Blocked linear method: energy bounds, limits and storage

1. Premises

I take a real, normalised trial function with P parameters. Ψ₀ is its present value, E₀ its energy and Ψᵢ its derivative with respect to parameter i. Normalisation makes every Ψᵢ orthogonal to Ψ₀, and I take the Ψᵢ to be linearly independent. With Ĥ the Hamiltonian I define

fᵢ = ⟨Ψᵢ|Ĥ|Ψ₀⟩,  Aᵢⱼ = ⟨Ψᵢ|Ĥ − E₀|Ψⱼ⟩,  sᵢⱼ = ⟨Ψᵢ|Ψⱼ⟩.

These are the integrals themselves, finite, without sampling noise and without an added diagonal shift. A is then symmetric, s is positive definite and f is half the energy gradient. The linearised function Ψ₀ + Σ xᵢΨᵢ has the energy

E(x) = E₀ + (2 f·x + x·Ax)/(1 + x·sx).  (1)

The linear method minimises the energy over the span of Ψ₀ and the Ψᵢ, which is a generalised eigenvalue problem of dimension P + 1 with lowest root E_LM. Every root below is the energy of such a linear combination, as distinct from the nonlinear trial function at updated parameters. To each lowest root E I attach the gain W = E₀ − E.

If A is positive definite, a function without a Ψ₀ component lies above E₀, so the minimiser has the form used in (1). The statement E(x) ≥ E₀ − W, with equality at the minimiser, rearranges to

W = max over x of [−2 f·x − x·(A + Ws)x],  (2)

where x runs over whichever subspace I allow. With no restriction the maximum lies at x = −(A + Ws)⁻¹f, and

W_LM = f·(A + W_LM s)⁻¹f.  (3)

2. The blocked step and its bounds

I divide the parameters into N_b blocks. Each block nominates N_o fixed combinations of its own derivatives, which serve as outside directions for all the other blocks. For block r I diagonalise in the space V_r spanned by Ψ₀, the derivatives of that block and the (N_b − 1)N_o directions nominated by the others. I call its lowest root E_r, and from the eigenvector I keep the part that lies along the block's own derivatives. A last diagonalisation, in the space V_B spanned by Ψ₀, the kept directions and all nominated directions, gives the blocked root E_B.

By the Rayleigh–Ritz principle each lowest root is the minimum of the energy over its space. V_B lies inside the full space, so E_LM ≤ E_B. The lowest eigenvector of block r is the sum of a multiple of Ψ₀, the kept direction and a combination of nominated directions. All three lie in V_B, so the eigenvector does too, and E_B ≤ E_r. Finally V_r contains Ψ₀. Together these give

E_LM ≤ E_B ≤ E_r ≤ E₀  (4)

for every block r whose best direction is kept. No step used the sign of A, so (4) holds for indefinite A as well. Cauchy's interlacing theorem extends the first inequality to the higher roots: if V_B has q dimensions fewer than the full space, its j-th root lies between the j-th and the (j + q)-th roots of the full problem. I call L = E_B − E_LM = W_LM − W_B the loss.

3. The beryllium model and its dimensionless groups

For the four electrons of Be I take a trial function proportional to exp(p₁J₁ + p₂J₂)(Φ_s + p₃Φ_p). J₁ and J₂ are symmetric functions of the electron coordinates, and Φ_s and Φ_p are the ¹S configurations 1s²2s² and 1s²2p². The Jastrow block J holds p₁ and p₂, and the configuration block C holds p₃.

An invertible linear change of parameters within a block changes none of the spaces, and hence no root. I use this freedom to make the derivatives of each block orthonormal and the Jastrow part A_J of A diagonal. This removes the units of the parameters and leaves every element of f and A an energy. I also assume that the configuration derivative is orthogonal to the Jastrow ones, so that s is the unit matrix. In the basis Ψ₀, Ψ₁, Ψ₂, Ψ₃ the matrix of Ĥ − E₀ is

[ 0      λg₁    λg₂    λg₃ ]
[ λg₁    a₁     0      κc₁ ]
[ λg₂    0      a₂     κc₂ ]
[ λg₃    κc₁    κc₂    a₃  ]

The pure number λ > 0 scales the gradient, f = λg, and κ ≥ 0 scales the coupling between the blocks. I write g_J = (g₁, g₂) and c = (c₁, c₂), and a hat on a vector marks its unit vector. In hartree I assume the round values

a₁ = 2,  a₂ = 6,  a₃ = 0.5,
g₁ = 0.2,  g₂ = 0.3,  g₃ = 0.15,
c₁ = 0.3,  c₂ = −0.1,

with λ = κ = 1 as the reference point. All energies below are in hartree and are results of this model, with no claim about the real atom.

Multiplying all elements by a common factor multiplies every gain by that factor, so a ratio of gains depends on ratios of elements. To form the useful ratios I define, with sums over i = 1, 2,

w = Σ gᵢ²/aᵢ,  β = Σ gᵢcᵢ/aᵢ,  γ = Σ cᵢ²/aᵢ,  χ = g₁c₂ − g₂c₁.

The first three are energies, χ is an energy squared, and multiplying out gives wγ − β² = χ²/(a₁a₂). Since det A = a₁a₂(a₃ − κ²γ), A is positive definite for κ below κ_c = √(a₃/γ) = 3.27. Three pure numbers organise the limits:

ℓ = λ|A⁻¹g|, the norm of the first-order change of the wavefunction;
t = κ/κ_c, the coupling relative to the value at which A turns singular;
θ, defined by cos²θ = β²/(wγ), an angle that vanishes when c is parallel to g_J.

At the reference point ℓ = 0.287, t = 0.306 and sin²θ = 0.617.

4. The bounds at the reference point

With N_o = 0 the Jastrow block has dimension 3, the configuration block 2 and the final space 3, against 4 for the full problem. Diagonalisation gives

Jastrow block:  W_J = 0.03457
configuration block:  W_C = 0.04155
blocked step:  W_B = 0.06318
full linear method:  W_LM = 0.06472

The order is that of (4). The loss is L = 0.00154, a fraction 0.0238 of the full gain. The sum W_J + W_C = 0.07612 exceeds W_LM, so the gains of separate blocks cannot be added to estimate either W_B or W_LM.

With N_o = 1 the Jastrow block receives the configuration derivative as its outside direction and becomes the full problem. Then E_J = E_LM, and (4) forces L = 0.

The model also shows why V_B must contain the nominated directions. Suppose that the Jastrow block gets no outside direction, while the configuration block gets the Jastrow part of the full eigenvector. The root of the configuration block is then E_LM. If I discard that outside direction afterwards, I am left with the final space of the N_o = 0 calculation, whose root lies above this block root by 0.00154, and the middle inequality of (4) is broken.

5. A formula for the loss

In sections 5 to 7 I take N_o = 0, and for the present κ < κ_c. Applied to the Jastrow block, the maximiser of (2) gives the kept direction

k = (g₁/(a₁ + W_J), g₂/(a₂ + W_J)).

The final space is therefore defined by the single constraint n·x = 0, with

n = (g₂(a₁ + W_J), −g₁(a₂ + W_J), 0).

I write R_B = (A + W_B)⁻¹ and R_LM = (A + W_LM)⁻¹. Imposing the constraint on (2) with a Lagrange multiplier gives

W_B = f·R_B f − (n·R_B f)²/(n·R_B n).

I subtract this from (3) and use R_B − R_LM = L R_LM R_B to obtain

L = (n·R_B f)²/[(n·R_B n)(1 + f·R_LM R_B f)].  (5)

The two resolvents commute and are positive definite, so the denominator is positive. To open up the numerator I put z = R_B g. The first two rows of (A + W_B)z = g give zᵢ = (gᵢ − κcᵢz₃)/(aᵢ + W_B). With ρᵢ = (aᵢ + W_J)/(aᵢ + W_B),

n·z = g₁g₂(a₁ − a₂)(W_B − W_J)/[(a₁ + W_B)(a₂ + W_B)] + κz₃(g₁c₂ρ₂ − g₂c₁ρ₁).  (6)

The loss thus has two sources. The first term arises because the Jastrow block chose its direction at the gain W_J instead of W_B, and it survives at κ = 0. The second arises because that block did not see its coupling to the configuration.

6. Weak and strong gradient

For small λ I expand (3) as W_LM = λ²[g·A⁻¹g − W_LM|A⁻¹g|² + …] and iterate once:

W_LM = λ²w_LM[1 − ℓ² + O(λ⁴)],  with w_LM = g·A⁻¹g.  (7)

At the reference point the leading term is 0.06947 and the corrected value is 0.06374. They lie on either side of the root 0.06472.

Eliminating the two Jastrow components from g·A⁻¹g gives w_LM in closed form. For the blocked step W_J is of order λ², so k tends to (g₁/a₁, g₂/a₂). This vector has k·g_J = k·A_J k = w and couples to the configuration with strength κβ. The same elimination then gives W_B = λ²w_B + O(λ⁴), where

w_LM = w + (g₃ − κβ)²/(a₃ − κ²γ),
w_B = w + (g₃ − κβ)²/(a₃ − κ²β²/w).  (8)

Their difference yields L = C₀λ² + O(λ⁴), with

C₀ = (g₃ − κβ)² t² sin²θ/[a₃(1 − t²)(1 − t²cos²θ)].  (9)

Gain and loss are of the same order, so the blocked step misses a fixed fraction of the gain as the gradient goes to zero. At κ = 1, C₀ = 0.00206 and that fraction is C₀/w_LM = 0.0296. The coefficient vanishes at θ = 0, because the coupling then changes the length of the best Jastrow step without turning it, and the final diagonalisation is free to adjust that length.

For large λ I expand (3) in A/W_LM instead. With ā = g·Ag/|g|² this gives W_LM² = λ²|g|²(1 − ā/W_LM + …), or

W_LM = λ|g| − ā/2 + O(1/λ).  (10)

At κ = 1, |g| = 0.391 and ā = 4.20. In this limit k turns towards g_J, so V_B comes to contain the direction g, and to leading order W_B = λ|g| and W_J = λ|g_J|. Both ρᵢ tend to ρ = |g_J|/|g|, and z₃ approaches g₃/W_B. Equation (6) becomes n·z ≈ ρK/W_B, where

K = g₁g₂(a₁ − a₂)(1/ρ − 1) + κχg₃.

In (5), n·R_B n approaches ρ²W_B|g_J|² and the last bracket tends to 2. Hence

L ≈ C∞/λ,  with C∞ = K²/(2|g|³|g_J|²).  (11)

At κ = 1, C∞ = 0.0858. The fractional loss now falls as λ⁻². This rests on the assumed absence of overlap between the blocks, which lets the two block gradients combine into the best direction of the full problem.

I locate the crossovers by equating asymptotes. Those of the gain, λ²w_LM and λ|g|, meet at λ = |g|/w_LM = 5.62. Those of the loss meet at λ = (C∞/C₀)^(1/3) = 3.47. The reference point lies on the weak-gradient side of both. Since L tends to zero at both ends, it has a maximum at finite λ. Direct diagonalisation at κ = 1 gives

λ = 0.01:  W_LM = 6.95 × 10⁻⁶,  L = 2.06 × 10⁻⁷,  L/W_LM = 0.0296
λ = 0.1:  W_LM = 6.94 × 10⁻⁴,  L = 2.05 × 10⁻⁵,  L/W_LM = 0.0296
λ = 1:  W_LM = 0.0647,  L = 0.00154,  L/W_LM = 0.0238
λ = 10:  W_LM = 2.57,  L = 0.00586,  L/W_LM = 0.00228
λ = 10000:  W_LM = 3900,  L = 8.58 × 10⁻⁶,  L/W_LM = 2.20 × 10⁻⁹

The first row has L/λ² = 0.00206 and the last has λL = 0.0858, to be compared with C₀ and C∞.

To follow the passage from weak to strong gradient, I plot W_LM and L from direct diagonalisation against λ at κ = 1 and N_o = 0, each with its two asymptotes drawn up to the point where they meet. At small λ both grow as λ² and run parallel, so the blocked step misses the fixed fraction 0.0296 of the gain. The loss passes through its maximum in the region of the crossover at λ = 3.47 and then falls as 1/λ, while the gain goes on rising and becomes linear in λ.

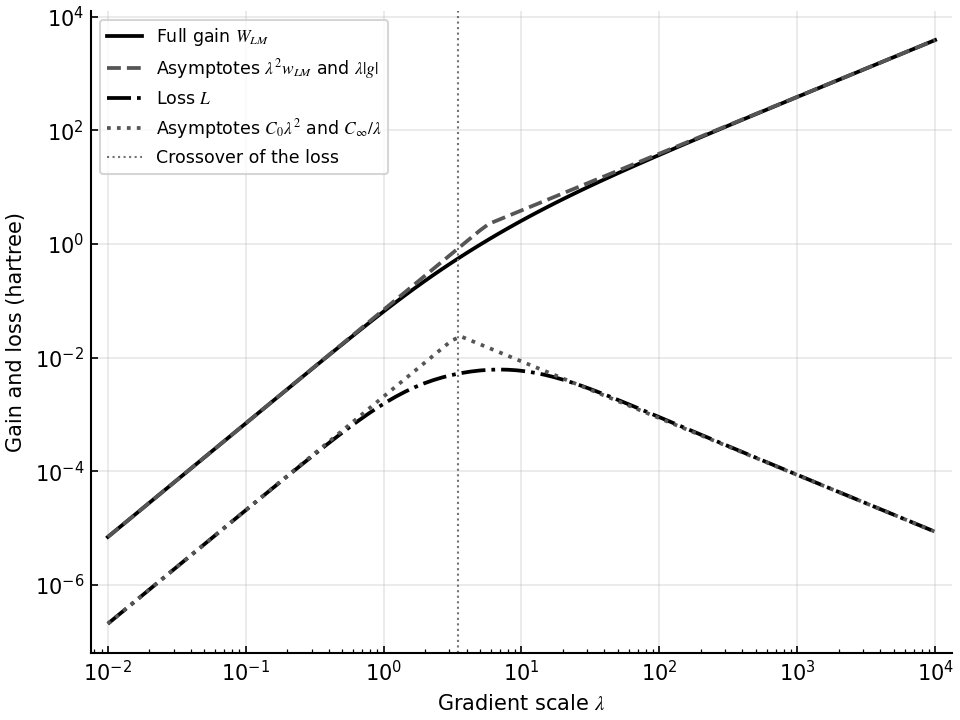

7. Weak, critical and strong coupling

For small κ, (9) expands to

C₀ = κ²(g₃/a₃)² γ sin²θ [1 − 2κβ/g₃ + O(κ²)].

Raising the configuration gap a₃ at fixed κ also sends t to zero, and (9) then falls as a₃⁻².

When λ and κ are both small I must retain both terms of (6). To leading order ρᵢ = 1 in the second term, z₃ = g₃/a₃, W_B − W_J = λ²g₃²/a₃ and n·R_B n = a₁a₂w. Equation (5) becomes

L ≈ λ²(g₃/a₃)² γ sin²θ (κ + κ₁)²,
κ₁ = λ²g₁g₂g₃(a₁ − a₂)/(a₁a₂χ).  (12)

For my values κ₁ = 0.0273 λ², which is positive, so the two sources of loss reinforce each other. For κ ≫ κ₁ the loss scales as λ²κ². For κ ≪ κ₁ it levels off at 1.93 × 10⁻⁶ λ⁶, so even uncoupled blocks lose some energy.

As κ approaches κ_c, (9) diverges and the expansion (7) has to be replaced. At κ_c the matrix A has the unit null vector

u = (−κ_c c₁/a₁, −κ_c c₂/a₂, 1)/ν,

where ν is the normalising factor and u·g = (g₃ − κ_cβ)/ν. First-order perturbation theory gives the lowest eigenvalue of A nearby as ε = a₃(1 − t²)/ν². For small λ, with ε of order λ, this one mode dominates (3), which reduces to

W_LM(W_LM + ε) = λ²(u·g)².  (13)

For ε ≫ λ|u·g| this returns the pole of (8), and at ε = 0 it gives W_LM = λ|u·g|, linear in the gradient. The crossover ε = λ|u·g| lies at

1 − t² = λν|g₃ − κ_cβ|/a₃ = 0.152 λ.

The blocked gain has no pole there, because its denominator in (8) equals a₃ sin²θ at t = 1. At critical coupling I therefore find W_B/W_LM ≈ λw_B/|u·g| = 0.819 λ. For my values u·g ≠ 0 and sin²θ > 0, so at κ = κ_c the recovered share of the gain vanishes as λ → 0. It follows that (4) by itself guarantees no fixed fraction of W_LM.

For κ ≫ κ_c, at fixed λ, I return to the matrix and treat the coupling as its dominant part. That part has the lowest eigenvalue −κ|c|, with eigenvector (0, ĉ, −1)/√2. In V_B the Jastrow direction is fixed along k, which does not depend on κ, and the coupling is κ c·k̂. First-order perturbation theory in the remaining elements gives

W_LM = κ|c| − (a₃ + ĉ·A_J ĉ)/2 + O(1/κ),
W_B = κ|c·k̂| − (a₃ + k̂·A_J k̂)/2 + O(1/κ).

The recovered share tends to |ĉ·k̂|, which is 0.704 at λ = 1.

8. Storage and its optimum

I now take general P, equal blocks and 1 ≤ N_o ≤ P/N_b, and I treat N_b as continuous. I count the entries of one dense square matrix per eigenproblem, since holding both the Hamiltonian and the overlap doubles every count alike. All block matrices are held at once, so that they can be accumulated in one pass over a sample, and they are released before the final matrix is built. The unblocked method stores (P + 1)² entries, and the block stage stores

M = N_b d²,  with d = 1 + P/N_b + (N_b − 1)N_o.  (14)

Dropping the constant 1 − N_o from d leaves the leading count M₀ = N_b(P/N_b + N_bN_o)², which coincides with M for N_o = 1. The ratio of the two terms in the bracket is N_oN_b²/P, so a single scaled variable fixes the shape of M₀. With

N* = √(P/(3N_o)),  M* = 16 √N_o P^(3/2)/(3√3),  (15)

and y = N_b/N*, substitution gives

M₀/M* = (3 + y²)²/(16y).  (16)

The derivative of the right side is 3(3 + y²)(y² − 1)/(16y²), negative below y = 1 and positive above. The least storage is therefore M*, reached at N_b = N*, and at fixed N_o it grows as P^(3/2) instead of P². At this optimum P/N* = 3N*N_o, so a block's own parameters outnumber its outside directions three to one in the leading count.

The three regimes of (16) are

y ≪ 1:  M₀ = (P²/N_b)(1 + 2y²/3 + …),
y near 1:  M₀ = M*[1 + (3/4)(y − 1)² + …],
y ≫ 1:  M₀ = N_o²N_b³(1 + 6/y² + …).

The outer asymptotes cross at y = √3, where own and outside directions are equal in number and M₀/M* = 1.30. Halving the optimal number of blocks raises the storage by a factor 1.32, and doubling it by a factor 1.53.

To restore the dropped constant I differentiate (14). The minimum satisfies 3N_oN_b² − (N_o − 1)N_b − P = 0, whose positive root is

N_b = N* + (N_o − 1)/(6N_o) + O(1/N*).

The shift is less than one block. Because M₀ is stationary at N*, the first correction to the storage comes from the change in d, whose leading value there is 4N_oN*:

M_min = M*[1 − (N_o − 1)/(2N_oN*) + O(1/N*²)].

With one kept direction per block, the final matrix has dimension at most 1 + N_b(N_o + 1). Since M* = 16N_o²N*³, its size relative to M* is at most (1 + 1/N_o)²/(16N*) to leading order. This falls as P^(−1/2), so the block stage sets the peak storage at large P.

9. Where blocking saves storage

I take the square root of M < (P + 1)² and, for N_b > 1, divide by 1 − 1/√N_b. The condition for a saving in the block stage becomes

P > √N_b + N_b(1 + √N_b)N_o.  (17)

The right side increases with N_b, so the first split to pay is that into two blocks, at P > √2 + 2(1 + √2)N_o. For N_o = 1 this threshold is 6.24. Read at fixed P, the same inequality is the upper limit on N_o. For P ≫ N_o, solving (17) for √N_b gives (P/N_o)^(1/3) − 1/3 up to terms that vanish, so the saving ends at

N_b = (P/N_o)^(2/3) − (2/3)(P/N_o)^(1/3) + O(1).

The exponent 3/2 depends on two of my premises. If N_o = 0, the block stage needs (P + N_b)²/N_b entries, which decreases all the way to N_b = P, while the final matrix needs (N_b + 1)². The larger of the two is least where they are equal, at N_b ≈ P^(2/3), and the peak then scales as P^(4/3). If instead N_o ≥ 1 and I build one block at a time, in N_b passes, the leading count is (P/N_b + N_bN_o)². Its minimum is 4PN_o, at N_b = √(P/N_o). The final matrix, with (N_o + 1)²P/N_o entries to leading order, is no larger, so the peak is linear in P.

For simultaneous storage with N_o = 4 and N_b = N*, equations (14) and (15) give

P = 1200:  N_b = 10,  M* = 2.56 × 10⁵,  M = 2.46 × 10⁵,  (P + 1)²/M = 5.85
P = 30000:  N_b = 50,  M* = 3.20 × 10⁷,  M = 3.18 × 10⁷,  (P + 1)²/M = 28.3
P = 750000:  N_b = 250,  M* = 4.00 × 10⁹,  M = 3.99 × 10⁹,  (P + 1)²/M = 141

For the last row the saving persists up to N_b ≈ 3240.

The Be model has unequal blocks, so I count its entries directly. The full problem has 16. With N_o = 0 the two blocks have 3² + 2² = 13, and the step recovers a fraction 0.976 of the full gain. With N_o = 1 they have 4² + 3² = 25, and the loss is zero. In this three-parameter model, removing the loss by an outside direction thus takes more storage than the unblocked linear method.